\section*{Ionised and electron-attached states from an excitation calculation}

The ionisation (IP) and electron-attachment (EA) matrices of equation-of-motion coupled-cluster theory with singles and doubles (EOM-CCSD) are diagonal blocks of the excitation (EE) matrix of a system enlarged by one noninteracting orbital. An empty extra orbital gives the IP matrix, and an occupied one gives the EA matrix.

\subsection*{Premises and conventions}

We use atomic units, fixed nuclei and a finite orthonormal set of spin orbitals $p,q,r,s$, called the original orbitals. The electronic Hamiltonian is
\begin{equation}
H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle\,a_p^\dagger a_q^\dagger a_s a_r .
\end{equation}
The reference $|\Phi\rangle$ is an $N$-electron determinant with occupied orbitals $i,j$ and virtual orbitals $a,b$. Three families of operator strings act on it, with $i<j$ and $a<b$ wherever both labels of a pair occur:
\begin{equation}
\begin{aligned}
\text{EE:}\quad &\tau_\mu\in\{a_a^\dagger a_i,\; a_a^\dagger a_b^\dagger a_j a_i\},\\
\text{IP:}\quad &\rho_\mu\in\{a_i,\; a_a^\dagger a_j a_i\},\\
\text{EA:}\quad &\eta_\mu\in\{a_a^\dagger,\; a_a^\dagger a_b^\dagger a_i\}.
\end{aligned}
\end{equation}
Counted in holes (h) and particles (p), the IP family is 1h plus 2h1p, and the EA family is 1p plus 2p1h. Each family generates orthonormal determinants from $|\Phi\rangle$. All strings consist of the mutually anticommuting operators $a_a^\dagger$ and $a_i$, so strings of even length commute with one another.

With $T=\sum_\mu t_\mu\tau_\mu$ and $\bar H=e^{-T}He^{T}$, the CCSD energy and amplitude equations are
\begin{equation}\label{eq:cc}
E=\langle\Phi|\bar H|\Phi\rangle,\qquad
\langle\Phi|\tau_\mu^\dagger\bar H|\Phi\rangle=0 .
\end{equation}
We assume that a solution $T$ exists and keep it fixed. The three EOM matrices are defined by
\begin{equation}\label{eq:A}
A_{\mu\nu}=\langle\Phi|\Omega_\mu^\dagger(\bar H-E)\,\Omega_\nu|\Phi\rangle ,
\end{equation}
where $\Omega=\tau,\rho,\eta$ gives $A^{\mathrm{EE}},A^{\mathrm{IP}},A^{\mathrm{EA}}$, respectively. An eigenvalue $\omega$ is the energy of the target state minus $E$. Thus $\omega^{\mathrm{IP}}$ is a vertical ionisation energy, and $-\omega^{\mathrm{EA}}$ is a vertical electron affinity. We assume that neither $A^{\mathrm{IP}}$ nor $A^{\mathrm{EA}}$ has a zero eigenvalue.

\subsection*{Step 1: the commutator form}

Take two strings from one family. The state $\Omega_\nu^\dagger\Omega_\mu|\Phi\rangle$ vanishes unless every hole and particle of $\Omega_\nu$ also occurs in $\Omega_\mu$. It equals $|\Phi\rangle$ for $\mu=\nu$. In the remaining case $\Omega_\mu$ has one more particle--hole pair than $\Omega_\nu$, and the state is a singly excited determinant up to sign. Equation~\eqref{eq:cc} therefore gives
\begin{equation}
\langle\Phi|\Omega_\mu^\dagger\Omega_\nu\bar H|\Phi\rangle=E\,\delta_{\mu\nu}.
\end{equation}
Substituting this for the term $E\delta_{\mu\nu}$ in \eqref{eq:A} yields, for each family,
\begin{equation}\label{eq:comm}
A_{\mu\nu}=\langle\Phi|\Omega_\mu^\dagger[\bar H,\Omega_\nu]|\Phi\rangle .
\end{equation}

\subsection*{Step 2: the noninteracting orbital}

Add one spin orbital $z$, orthogonal to the original ones, and set every one- and two-electron integral with an index $z$ to zero. Its orbital energy is then zero, and the Hamiltonian of the enlarged system is the same operator $H$, containing neither $a_z$ nor $a_z^\dagger$.

Let $O$ be a sum of even-length strings of original operators; $H$, $T$ and $\bar H$ are of this kind. Moving $a_z$ or $a_z^\dagger$ through such a string produces an even number of sign changes, so both commute with $O$, as does $n_z=a_z^\dagger a_z$. For states $|\Psi\rangle$ and $|\Psi'\rangle$ in which $z$ is empty, $a_z|\Psi'\rangle=0$ and $a_za_z^\dagger|\Psi'\rangle=|\Psi'\rangle$. Hence
\begin{equation}\label{eq:rules}
\begin{gathered}
\langle\Psi|a_z\,O\,a_z^\dagger|\Psi'\rangle=\langle\Psi|O|\Psi'\rangle,\\
\langle\Psi|a_z\,O|\Psi'\rangle=\langle\Psi|O\,a_z^\dagger|\Psi'\rangle=0 .
\end{gathered}
\end{equation}
We write $z=x$ when the extra orbital is virtual and $z=y$ when it is occupied in the reference. Primes on operators, matrices and the reference mark the enlarged system.

\subsection*{Step 3: a virtual orbital leaves the amplitudes unchanged}

The reference remains $|\Phi\rangle$. The new singles are $a_x^\dagger a_i$ and the new doubles are $a_x^\dagger a_a^\dagger a_ja_i$. No string contains $x$ twice, because $(a_x^\dagger)^2=0$. The new excitations are therefore the operators $a_x^\dagger\rho_\mu$, one for each IP string, and the general cluster operator is
\begin{equation}
T'=T_0+a_x^\dagger S,\qquad S=\sum_\nu c_\nu\rho_\nu ,
\end{equation}
where $T_0$ contains the original excitations with amplitudes still to be determined.

The two parts of $T'$ commute, so we may first form $\bar H_0=e^{-T_0}He^{T_0}$ and then expand in nested commutators with $a_x^\dagger S$. The first commutator is $a_x^\dagger[\bar H_0,S]$. Every higher one contains $a_x^\dagger$ at least twice and no $a_x$, and so vanishes:
\begin{equation}\label{eq:Hx}
e^{-T'}He^{T'}=\bar H_0+a_x^\dagger[\bar H_0,S].
\end{equation}

Apply \eqref{eq:Hx} to $|\Phi\rangle$ and project on the reference and on the original excited determinants. The second term drops out by \eqref{eq:rules}, leaving the equations \eqref{eq:cc} for $T_0$, whatever the $c_\nu$ are. We take their solution $T_0=T$, with energy $E$.

Projection on a new determinant $a_x^\dagger\rho_\mu|\Phi\rangle$ removes the first term instead. With \eqref{eq:comm}, the remaining amplitude equations read
\begin{equation}\label{eq:cx}
0=\langle\Phi|\rho_\mu^\dagger[\bar H,S]|\Phi\rangle=\sum_\nu A^{\mathrm{IP}}_{\mu\nu}\,c_\nu .
\end{equation}
Since $A^{\mathrm{IP}}$ is nonsingular, all $c_\nu$ vanish. Thus $T'=T$, and both $\bar H$ and $E$ are unchanged.

\subsection*{Step 4: the IP block}

The enlarged excitation space consists of the determinants $\tau_\mu|\Phi\rangle$, with $n_x=0$, and $a_x^\dagger\rho_\mu|\Phi\rangle$, with $n_x=1$. By the second line of \eqref{eq:rules}, $\bar H-E$ has no elements between these sets in either direction. Within the first set its matrix is $A^{\mathrm{EE}}$. Within the second, the first line of \eqref{eq:rules} gives
\begin{equation}
\langle\Phi|\rho_\mu^\dagger a_x(\bar H-E)\,a_x^\dagger\rho_\nu|\Phi\rangle
=\langle\Phi|\rho_\mu^\dagger(\bar H-E)\,\rho_\nu|\Phi\rangle
=A^{\mathrm{IP}}_{\mu\nu}.
\end{equation}
The enlarged excitation matrix is therefore
\begin{equation}\label{eq:IP}
A'^{\,\mathrm{EE}}=\begin{pmatrix}A^{\mathrm{EE}}&0\\0&A^{\mathrm{IP}}\end{pmatrix}.
\end{equation}
The equality holds element by element, so the block has the eigenvalues and the left and right eigenvectors of IP-EOM-CCSD. The coefficient of $a_x^\dagger a_i$ is the 1h coefficient, and that of $a_x^\dagger a_a^\dagger a_ja_i$ is the 2h1p coefficient, with no sign change in this operator order. A trial vector confined to this block stays there under repeated multiplication by $A'^{\,\mathrm{EE}}$.

\subsection*{Step 5: an occupied orbital gives the EA block}

Now take the $(N+1)$-electron reference $|\Phi'\rangle=a_y^\dagger|\Phi\rangle$. The new excitations remove the electron from $y$. They are $a_a^\dagger a_y$ and $a_a^\dagger a_b^\dagger a_ia_y$, that is, the operators $\eta_\mu a_y$. The two kinds of excited determinant are
\begin{equation}\label{eq:ydets}
\tau_\mu|\Phi'\rangle=a_y^\dagger\tau_\mu|\Phi\rangle,\qquad
\eta_\mu a_y|\Phi'\rangle=\eta_\mu|\Phi\rangle ,
\end{equation}
with $n_y=1$ and $n_y=0$, respectively.

Write $T'=T_0+Sa_y$, now with $S=\sum_\nu c_\nu\eta_\nu$. Because $a_y^2=0$, the commutator expansion again stops after the first commutator, and
\begin{equation}
e^{-T'}He^{T'}|\Phi'\rangle=a_y^\dagger\bar H_0|\Phi\rangle+[\bar H_0,S]|\Phi\rangle .
\end{equation}
The projections with $n_y=1$ reproduce \eqref{eq:cc}, so we again take $T_0=T$. Those with $n_y=0$ give $\sum_\nu A^{\mathrm{EA}}_{\mu\nu}c_\nu=0$ by \eqref{eq:comm}, and hence $c_\nu=0$.

By \eqref{eq:rules}, the two sets in \eqref{eq:ydets} are uncoupled, and the first carries $A^{\mathrm{EE}}$. The second set is the EA basis itself, so
\begin{equation}\label{eq:EA}
A'^{\,\mathrm{EE}}=\begin{pmatrix}A^{\mathrm{EE}}&0\\0&A^{\mathrm{EA}}\end{pmatrix}.
\end{equation}

\subsection*{Step 6: a coupling through the electron number}

Let $\hat N=\sum_pa_p^\dagger a_p$ count the electrons in the original orbitals. For a real function $g$, consider
\begin{equation}\label{eq:g}
H'=H+n_z\,g(\hat N).
\end{equation}
The operator $T$ commutes with $n_z$ and $\hat N$, so $e^{-T}H'e^{T}=\bar H+n_zg(\hat N)$. The added term is diagonal in the determinants. The same $T$ therefore solves the amplitude equations, and with this solution the block structure survives.

For $z=x$, the reference energy remains $E$, while the IP block has $n_x=1$ and $\hat N=N-1$. For $z=y$, the reference energy becomes $E+g(N)$, while the added term vanishes in the EA block, where $n_y=0$. Each block thus changes by a multiple of the unit matrix. Its eigenvectors stay the same, and all its eigenvalues move by
\begin{equation}\label{eq:shift}
\Delta^{\mathrm{IP}}=g(N-1),\qquad \Delta^{\mathrm{EA}}=-g(N).
\end{equation}
In particular, a constant $g=\varepsilon$ is an orbital energy, which shifts the IP roots by $+\varepsilon$ and the EA roots by $-\varepsilon$.

\subsection*{Step 7: a diffuse Gaussian as the extra orbital}

Give the extra spin orbital the normalised spatial part
\begin{equation}
\chi(r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2},
\end{equation}
where $r$ is now the distance from its centre. Its mean square radius is $\langle r^2\rangle=3/(4\alpha)$. Since $|\nabla\chi|=2\alpha r\chi$, its kinetic energy is $2\alpha^2\langle r^2\rangle=3\alpha/2$.

By the shell theorem, the Coulomb potential of the density $\chi^2$ is
\begin{equation}
V(r)=\frac{4\pi}{r}\int_0^r u^2\chi(u)^2\,du+4\pi\int_r^\infty u\,\chi(u)^2\,du .
\end{equation}
The second term equals $v_0e^{-2\alpha r^2}$, with $v_0=2\sqrt{2\alpha/\pi}$. Integration by parts turns the first into $\operatorname{erf}(\sqrt{2\alpha}\,r)/r-v_0e^{-2\alpha r^2}$. Their sum is
\begin{equation}
V(r)=\frac{\operatorname{erf}(\sqrt{2\alpha}\,r)}{r}=v_0\int_0^1e^{-2\alpha r^2t^2}\,dt .
\end{equation}
Using $0\le1-e^{-w}\le w$ for $w\ge0$ under the last integral gives
\begin{equation}\label{eq:bound}
0\le v_0-V(r)\le\tfrac23\,\alpha v_0r^2 .
\end{equation}

Two premises define our model of this orbital. First, every integral in which one electron passes between $\chi$ and an original orbital is set to zero; this includes the overlap and exchange integrals. For nuclear charges $Z_A$ at distances $R_A$ from the centre, what remains is
\begin{equation}
H'=H+n_z\Big[\tfrac32\alpha-\sum_AZ_AV(R_A)+\sum_{pq}\langle p|V|q\rangle\,a_p^\dagger a_q\Big].
\end{equation}
Second, $V$ is replaced by its central value $v_0$ throughout the molecule, so that $\langle p|V|q\rangle=v_0\delta_{pq}$. With $Z=\sum_AZ_A$, the Hamiltonian then has the form \eqref{eq:g} with
\begin{equation}
g(\hat N)=\tfrac32\alpha+v_0(\hat N-Z).
\end{equation}
Equation~\eqref{eq:shift} gives $\Delta^{\mathrm{IP}}=\tfrac32\alpha-(Z-N+1)v_0$ and $\Delta^{\mathrm{EA}}=-\tfrac32\alpha+(Z-N)v_0$. For a neutral molecule, $Z=N$, these become
\begin{equation}\label{eq:neutral}
\Delta^{\mathrm{IP}}=\frac32\alpha-2\sqrt{\frac{2\alpha}{\pi}},\qquad
\Delta^{\mathrm{EA}}=-\frac32\alpha .
\end{equation}
The term $-v_0$ is the attraction between the diffuse electron and the cation it leaves behind. It is absent from the orbital energy $g(N)=3\alpha/2$, so subtracting that energy does not remove it. The EA shift has no such term, because the diffuse electron of the reference sees a neutral molecule. Both shifts vanish as $\alpha\to0$, which recovers \eqref{eq:IP} and \eqref{eq:EA}.

\subsection*{Numerical illustration: a diffuse s function on H$_2$O}

Centre $\chi$ on the oxygen nucleus of water, for which $Z=N=10$, and evaluate \eqref{eq:neutral}. To bound the electrostatic energy dropped by the second premise, model the cation as a frozen charge distribution. Its two protons lie at an assumed distance $d=1.8$ bohr from the centre. Its nine electrons have a density $n_+(\mathbf r)$ with an assumed mean square radius $m_2=2$ bohr$^2$ per electron.

Restoring $V(r)$ in place of $v_0$ changes the energy of the diffuse electron in this distribution by
\begin{equation}
\delta=2\,[v_0-V(d)]-\int n_+(\mathbf r)\,[v_0-V(r)]\,d^3r .
\end{equation}
The oxygen nucleus contributes nothing, since $V(0)=v_0$. By \eqref{eq:bound}, $\delta$ is a difference of two nonnegative terms, and its magnitude cannot exceed the larger of their bounds:
\begin{equation}
|\delta|\le\delta_{\max}=\tfrac23\,\alpha v_0\max(2d^2,\,9m_2).
\end{equation}
The model gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\alpha$ (bohr$^{-2}$) & $v_0$ (meV) & $\Delta^{\mathrm{IP}}$ (meV) & $\Delta^{\mathrm{EA}}$ (meV) & $\delta_{\max}$ (meV)\\
\hline
$1 \times 10^{-4}$ & $434$ & $-430$ & $-4.08$ & $0.521$\\
$1 \times 10^{-6}$ & $43.4$ & $-43.4$ & $-0.0408$ & $5.21 \times 10^{-4}$\\
$1 \times 10^{-8}$ & $4.34$ & $-4.34$ & $-4.08 \times 10^{-4}$ & $5.21 \times 10^{-7}$\\
$1 \times 10^{-10}$ & $0.434$ & $-0.434$ & $-4.08 \times 10^{-6}$ & $5.21 \times 10^{-10}$\\
\hline
\end{tabular}
\end{center}

In every row $\Delta^{\mathrm{IP}}$ is negative, so the excitation energy into $\chi$ lies below the IP-EOM-CCSD ionisation energy, and $\delta_{\max}$ is less than one hundredth of $|\Delta^{\mathrm{IP}}|$. Because $v_0\propto\sqrt\alpha$, reducing the Coulomb term tenfold takes a hundredfold smaller exponent.

The magnitudes of the shifts $\Delta^{\mathrm{IP}}$ and $\Delta^{\mathrm{EA}}$ are plotted against $\alpha$ on logarithmic axes, together with the bound $\delta_{\max}$ for $d=1.8$ bohr and $m_2=2$ bohr$^2$. The IP shift vanishes most slowly, nearly as $\sqrt\alpha$, whereas the EA shift falls as $\alpha$ and the bound as $\alpha^{3/2}$. The horizontal line marks a tolerance of $\theta=1$ meV, which $|\Delta^{\mathrm{IP}}|$ crosses at the exponent $\alpha_*$ derived next.

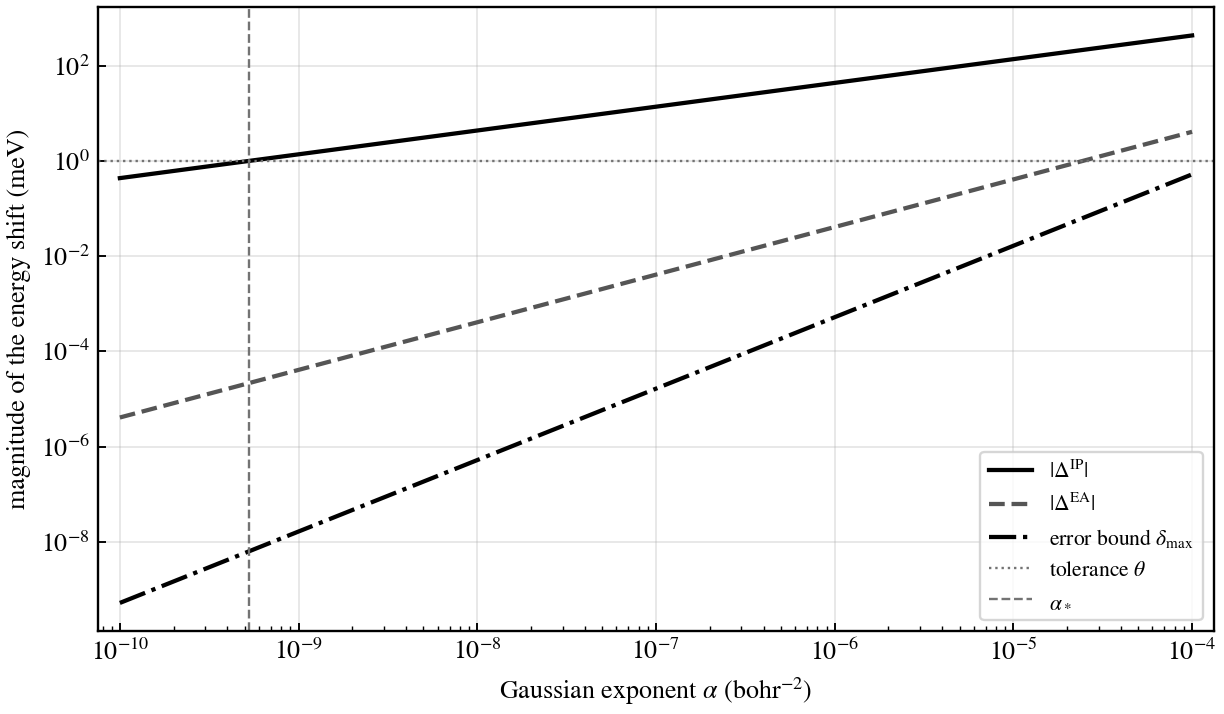

For a tolerance $\theta$, the condition $-\Delta^{\mathrm{IP}}=\theta$ is the quadratic $\tfrac32\alpha-\kappa\sqrt\alpha+\theta=0$ in $\sqrt\alpha$, with $\kappa=2\sqrt{2/\pi}$. For $6\theta<\kappa^2$, the magnitude of the shift rises monotonically from zero to $\theta$ as $\alpha$ goes from zero to the smaller root,
\begin{equation}
\alpha_*=\left(\frac{2\theta}{\kappa+\sqrt{\kappa^2-6\theta}}\right)^2 .
\end{equation}
Keeping the model's shift of the ionisation energies of water within $\theta=1$ meV therefore requires, on this branch, $\alpha\le 5.30 \times 10^{-10}$ bohr$^{-2}$, which corresponds to a root-mean-square radius of $\chi$ of at least $1990$ nm.